\section*{Appendix: Rodrigues' formula as the exponential of the rotation generator}

Vectors are real columns of components in a right-handed orthonormal basis $\mathbf e_x,\mathbf e_y,\mathbf e_z$. The $3\times3$ unit matrix is $I$, a superscript $T$ denotes the transpose, $\mathbf n$ is a unit vector and $w$ is a real angle in radians. A positive angle is counterclockwise as seen from the tip of $\mathbf n$ looking towards the origin. An \emph{active} rotation turns the vector and keeps the basis; a \emph{passive} rotation turns the basis and keeps the vector.

\subsection*{Problem 1. The generator and its powers}

Define the matrix $K$ by $K\mathbf x=\mathbf n\times\mathbf x$ for every $\mathbf x$. Find its entries and reduce each positive power of $K$ to a multiple of $K$ or $K^2$.

\paragraph{Solution.}
Writing out the cross product gives
\begin{equation}
K=\begin{pmatrix}0&-n_z&n_y\\ n_z&0&-n_x\\ -n_y&n_x&0\end{pmatrix},
\qquad K^T=-K .
\label{eq:K}
\end{equation}
The expansion of the double cross product, with $\mathbf n\cdot\mathbf n=1$, yields
\begin{equation}
K^2\mathbf x=\mathbf n\times(\mathbf n\times\mathbf x)
=\mathbf n\,(\mathbf n\cdot\mathbf x)-\mathbf x .
\label{eq:K2}
\end{equation}
One more cross product with $\mathbf n$ removes the first term, because $\mathbf n\times\mathbf n=0$, and leaves $-\mathbf n\times\mathbf x$. Hence $K^3=-K$, and by induction
\begin{equation}
K^{2k+1}=(-1)^kK,\qquad K^{2k+2}=(-1)^kK^2,\qquad k=0,1,2,\dots
\label{eq:powers}
\end{equation}

\subsection*{Problem 2. Summing the exponential}

For a fixed axis $\mathbf n$, solve
\begin{equation}
\frac{d\mathbf x'}{dw}=\mathbf n\times\mathbf x',\qquad \mathbf x'(0)=\mathbf x ,
\label{eq:ode}
\end{equation}
in closed form.

\paragraph{Solution.}
Equation~\eqref{eq:ode} is a linear system with the constant matrix $K$, so its unique solution is $\mathbf x'=R\mathbf x$ with $R(\mathbf n,w)=\exp(wK)$. The exponential series converges absolutely for every $w$, which allows its odd and even terms to be collected separately. With Eq.~\eqref{eq:powers},
\begin{equation}
\exp(wK)=I+K\sum_{k=0}^{\infty}\frac{(-1)^kw^{2k+1}}{(2k+1)!}
+K^2\sum_{k=0}^{\infty}\frac{(-1)^kw^{2k+2}}{(2k+2)!} .
\end{equation}
The first sum is $\sin w$ and the second is $1-\cos w$. Therefore
\begin{equation}
R(\mathbf n,w)=\exp(wK)=I+\sin w\,K+(1-\cos w)\,K^2 .
\label{eq:R}
\end{equation}
Applying this matrix to $\mathbf x$ and inserting Eq.~\eqref{eq:K2} gives Rodrigues' formula,
\begin{equation}
\mathbf x'=\mathbf x\cos w+(\mathbf n\times\mathbf x)\sin w
+\mathbf n\,(\mathbf n\cdot\mathbf x)(1-\cos w).
\label{eq:rod}
\end{equation}

\subsection*{Problem 3. The exponential is an active rotation}

Show that $R(\mathbf n,w)$ turns vectors through $w$ about $\mathbf n$ and belongs to SO(3), the group of real orthogonal $3\times3$ matrices of determinant 1. Show that every element of SO(3) has this form.

\paragraph{Solution.}
Choose a unit vector $\mathbf u$ perpendicular to $\mathbf n$ and set $\mathbf v=\mathbf n\times\mathbf u$. The triad $(\mathbf u,\mathbf v,\mathbf n)$ is orthonormal and right-handed, and $\mathbf n\times\mathbf v=-\mathbf u$. Equation~\eqref{eq:rod} gives
\begin{equation}
R\mathbf u=\mathbf u\cos w+\mathbf v\sin w,\qquad
R\mathbf v=-\mathbf u\sin w+\mathbf v\cos w,\qquad
R\mathbf n=\mathbf n .
\label{eq:triad}
\end{equation}
The axis is fixed, and the plane perpendicular to it turns counterclockwise through $w$. In this triad one reads off $\det R=\cos^2w+\sin^2w=1$. The antisymmetry of $K$ gives
\begin{equation}
R^T=\exp(-wK)=R(\mathbf n,-w)=R^{-1},
\label{eq:RT}
\end{equation}
so $R$ belongs to SO(3).

Conversely, let $A$ belong to SO(3). From $A-I=A(I-A^T)$ it follows that $\det(A-I)=\det(I-A)$. In three dimensions $\det(I-A)=-\det(A-I)$, so the determinant vanishes and $A$ fixes some unit vector $\mathbf n$. Being orthogonal, $A$ maps the plane perpendicular to $\mathbf n$ onto itself, and it acts there as an orthogonal map of determinant 1. Such a map is a plane rotation through some angle $w$. Thus $A$ satisfies Eq.~\eqref{eq:triad} and equals $R(\mathbf n,w)$.

\subsection*{Problem 4. The passive matrix}

Turn the basis into $\mathbf e_i'=R\,\mathbf e_i$. Find the column $\tilde{\mathbf x}$ of components of an unturned vector $\mathbf x$ in the new basis. Find also its time derivative when $\mathbf x$ and $w$ depend on time and $\mathbf n$ is fixed.

\paragraph{Solution.}
The new components are $\tilde x_i=(R\,\mathbf e_i)\cdot\mathbf x=\mathbf e_i\cdot(R^T\mathbf x)$. The passive matrix is therefore the transpose of the active one, and by Eq.~\eqref{eq:RT}
\begin{equation}
\tilde{\mathbf x}=R^T\mathbf x
=\mathbf x\cos w-(\mathbf n\times\mathbf x)\sin w
+\mathbf n\,(\mathbf n\cdot\mathbf x)(1-\cos w).
\label{eq:passive}
\end{equation}
For $\mathbf n=\mathbf e_z$ and $w=\pi/2$, the active rotation carries $\mathbf e_x$ into $\mathbf e_y$, whereas the unturned $\mathbf e_x$ has the components $(0,-1,0)$ in the turned basis. Differentiating $\tilde{\mathbf x}=\exp(-wK)\,\mathbf x$ gives
\begin{equation}
\frac{d\tilde{\mathbf x}}{dt}=R^T\frac{d\mathbf x}{dt}
-\frac{dw}{dt}\,\mathbf n\times\tilde{\mathbf x}.
\label{eq:frame}
\end{equation}

\subsection*{Problem 5. The same rotation in SU(2)}

The Pauli matrices $\boldsymbol\sigma=(\sigma_x,\sigma_y,\sigma_z)$ obey
\begin{equation}
(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)
=(\mathbf a\cdot\mathbf b)\,I_2+i\,(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma ,
\label{eq:pauli}
\end{equation}
where $I_2$ is the $2\times2$ unit matrix. A spin $1/2$ has the density matrix $\rho=(I_2+\mathbf P\cdot\boldsymbol\sigma)/2$, with polarisation $\mathbf P=\langle\boldsymbol\sigma\rangle$. Find how $\mathbf P$ changes under $\rho\to U\rho\,U^\dagger$ with $U=\exp(-iw\,\mathbf n\cdot\boldsymbol\sigma/2)$.

\paragraph{Solution.}
Put $N=\mathbf n\cdot\boldsymbol\sigma$ and $X=\mathbf x\cdot\boldsymbol\sigma$. Since $N^2=I_2$, the exponential series sums to $U=cI_2-isN$, with $c=\cos(w/2)$ and $s=\sin(w/2)$. Equation~\eqref{eq:pauli} gives $[N,X]=2i(\mathbf n\times\mathbf x)\cdot\boldsymbol\sigma$ and $NXN=2(\mathbf n\cdot\mathbf x)N-X$. Hence
\begin{equation}
\begin{split}
UXU^\dagger&=c^2X-ics\,[N,X]+s^2NXN\\
&=(c^2-s^2)X+2cs\,(\mathbf n\times\mathbf x)\cdot\boldsymbol\sigma
+2s^2(\mathbf n\cdot\mathbf x)N .
\end{split}
\end{equation}
The three coefficients are $\cos w$, $\sin w$ and $1-\cos w$. Comparison with Eq.~\eqref{eq:rod} shows that
\begin{equation}
U(\mathbf x\cdot\boldsymbol\sigma)U^\dagger=(R\mathbf x)\cdot\boldsymbol\sigma ,
\end{equation}
so the polarisation undergoes the active rotation $\mathbf P\to R\mathbf P$. Increasing $w$ by $2\pi$ changes the sign of $U$ and leaves $R$ unchanged.

\subsection*{Problem 6. Proton magnetisation in a rotating field}

Model the protons of a water sample as identical, independent spins $1/2$ with an assumed positive gyromagnetic ratio $\gamma$ and no relaxation. Each has the Hamiltonian $H=-\hbar\gamma\,\mathbf B\cdot\boldsymbol\sigma/2$. From $t=0$ a circularly polarised radio-frequency (rf) pulse of constant amplitude $B_1>0$ and angular frequency $\Omega$ is added to a static field $B_0$, so that the uniform total field is
\begin{equation}
\mathbf B(t)=B_0\,\mathbf e_z+B_1(\mathbf e_x\cos\Omega t-\mathbf e_y\sin\Omega t).
\end{equation}
The magnetisation $\mathbf M$ is $\hbar\gamma\mathbf P/2$ times the number density of the protons, and it starts as $M_0\mathbf e_z$ with $M_0>0$. Find it during the pulse, in the frame that turns with the rf field.

\paragraph{Solution.}
The von Neumann equation $i\hbar\,d\rho/dt=[H,\rho]$ and Eq.~\eqref{eq:pauli} give $d\mathbf P/dt=-\gamma\,\mathbf B\times\mathbf P$, and thus
\begin{equation}
\frac{d\mathbf M}{dt}=-\gamma\,\mathbf B\times\mathbf M .
\end{equation}
Turn the basis with $Q=R(\mathbf e_z,-\Omega t)$. By Problem 4 the magnetisation has the components $\mathbf m=Q^T\mathbf M$ in this frame, and the field has the constant components $Q^T\mathbf B=(B_1,0,B_0)^T$. A matrix of SO(3) preserves cross products, so Eq.~\eqref{eq:frame}, with the axis $\mathbf e_z$ and the angular velocity $-\Omega$, becomes
\begin{equation}
\frac{d\mathbf m}{dt}=-\gamma\,(Q^T\mathbf B)\times\mathbf m+\Omega\,\mathbf e_z\times\mathbf m
=-(\omega_1\mathbf e_x+\Delta\,\mathbf e_z)\times\mathbf m .
\label{eq:rot}
\end{equation}
Here $\omega_1=\gamma B_1$ is the nutation frequency and $\Delta=\gamma B_0-\Omega$ is the resonance offset, both angular frequencies. Define the effective frequency $\omega_e$ and the tilt angle $\theta$, with $0<\theta<\pi$, by
\begin{equation}
\omega_e=\sqrt{\omega_1^2+\Delta^2},\qquad
\sin\theta=\frac{\omega_1}{\omega_e},\qquad
\cos\theta=\frac{\Delta}{\omega_e}.
\end{equation}
Equation~\eqref{eq:rot} then takes the form of Eq.~\eqref{eq:ode} with
\begin{equation}
\mathbf n=-(\sin\theta,\,0,\,\cos\theta)^T,\qquad w=\omega_et .
\end{equation}
The solution is the active rotation $\mathbf m=M_0R(\mathbf n,w)\,\mathbf e_z$. Inserting $\mathbf n\times\mathbf e_z=\sin\theta\,\mathbf e_y$ and $\mathbf n\cdot\mathbf e_z=-\cos\theta$ into Eq.~\eqref{eq:rod} gives
\begin{equation}
\frac{\mathbf m}{M_0}=
\begin{pmatrix}
\sin\theta\cos\theta\,(1-\cos w)\\
\sin\theta\,\sin w\\
\cos^2\theta+\sin^2\theta\,\cos w
\end{pmatrix}.
\label{eq:m}
\end{equation}
The laboratory components follow from $\mathbf M=Q\mathbf m$, and in particular $M_z=m_z$. The polarisation obeys the same equations, so a spin that starts with $\mathbf P=\mathbf e_z$ is found in the state $\sigma_z=-1$ with the probability
\begin{equation}
p=\frac{1-P_z}{2}=\frac{\omega_1^2}{\omega_1^2+\Delta^2}\,\sin^2\frac{\omega_et}{2}.
\label{eq:p}
\end{equation}

\subsection*{Problem 7. An off-resonance pulse on water}

In the model of Problem 6, apply a pulse with $\omega_1/2\pi=250$~Hz for a time $\tau=1$~ms. Then $\omega_1\tau=\pi/2$, and on resonance the pulse carries $\mathbf m$ from $\mathbf e_z$ to $\mathbf e_y$.
(a) Find the final magnetisation for the offset $\Delta/2\pi=150$~Hz.
(b) At this amplitude and offset, find the shortest pulse that leaves the magnetisation in the transverse plane.
(c) For the original duration $\tau$, find the smallest offset magnitude at which the pulse returns the magnetisation to its initial value.

\paragraph{Solution.}
(a) The effective frequency is $\omega_e/2\pi=291.5$~Hz, the tilt angle is $\theta=1.030$~rad, and the rotation angle is $w=\omega_e\tau=1.832$~rad. Equation~\eqref{eq:m} gives for the model
\begin{equation}
\frac{m_x}{M_0}=0.555,\qquad
\frac{m_y}{M_0}=0.828,\qquad
\frac{m_z}{M_0}=0.075.
\end{equation}
The transverse part has the magnitude $0.997\,M_0$ and is displaced from $\mathbf e_y$ towards $\mathbf e_x$ by the angle $\arctan(m_x/m_y)=0.590$~rad. Transposing $R$ replaces $w$ by $-w$, which reverses $m_y$ and leaves $m_x$ and $m_z$ unchanged. The sign of $m_y$ therefore distinguishes the active matrix from the passive one.

(b) By Eq.~\eqref{eq:m}, $m_z$ vanishes when $\cos w=-\Delta^2/\omega_1^2$. This condition has a solution for $|\Delta|\le\omega_1$ and none for $|\Delta|>\omega_1$. The given offset lies in the first range, and the shortest duration is
\begin{equation}
t_\perp=\frac{1}{\omega_e}\arccos\!\left(-\frac{\Delta^2}{\omega_1^2}\right)
=1.059~\mathrm{ms}.
\end{equation}

(c) A rotation preserves length, so $\mathbf m=M_0\mathbf e_z$ is equivalent to $m_z=M_0$, that is, to $p=0$. By Eq.~\eqref{eq:p} this requires $\omega_e\tau=2\pi k$ with a positive integer $k$. With $\omega_1\tau=\pi/2$ the condition reads $\omega_e=4k\,\omega_1$, or $|\Delta|=\omega_1\sqrt{16k^2-1}$. The smallest offset magnitude belongs to $k=1$:
\begin{equation}
\frac{|\Delta|}{2\pi}=\sqrt{15}\;\frac{\omega_1}{2\pi}=968~\mathrm{Hz}.
\end{equation}
At this offset $w=2\pi$, so $R=I$ and the matrix of Problem 5 is $U=-I_2$. The proton magnetisation travels once round a cone about $\mathbf n$ and ends the pulse along the static field.

The offset $\Delta/2\pi$ is varied in the figure, which shows the three components of Eq.~\eqref{eq:m} at the end of the pulse for fixed $\omega_1/2\pi=250$~Hz and $\tau=1$~ms. On resonance the magnetisation ends along $\mathbf e_y$, whereas at the marked offset of 968~Hz both transverse components vanish and $m_z=M_0$. Beyond this first return $m_z$ stays close to $M_0$, while $m_x$ and $m_y$ oscillate with decreasing amplitude.

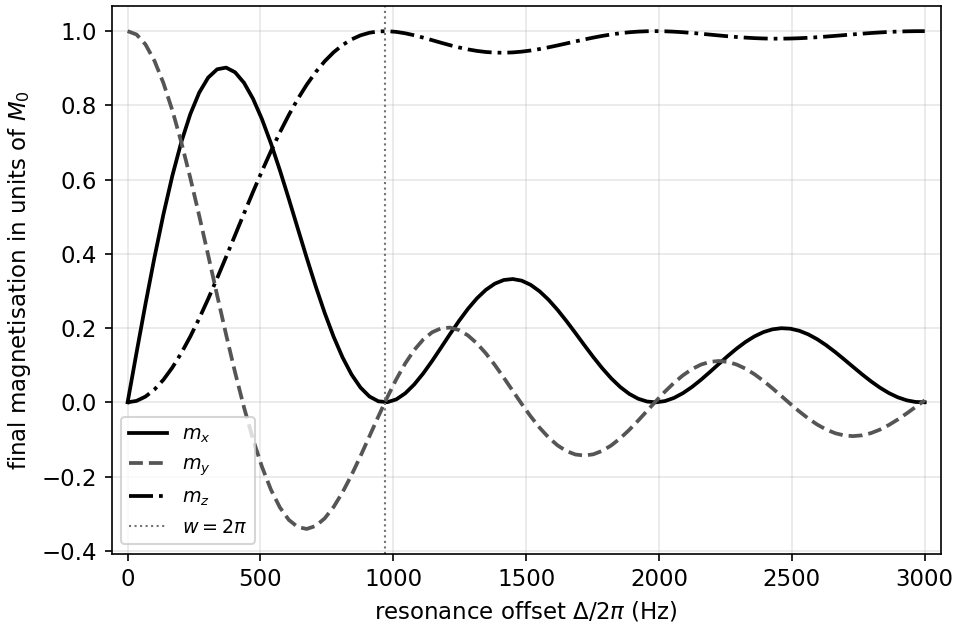

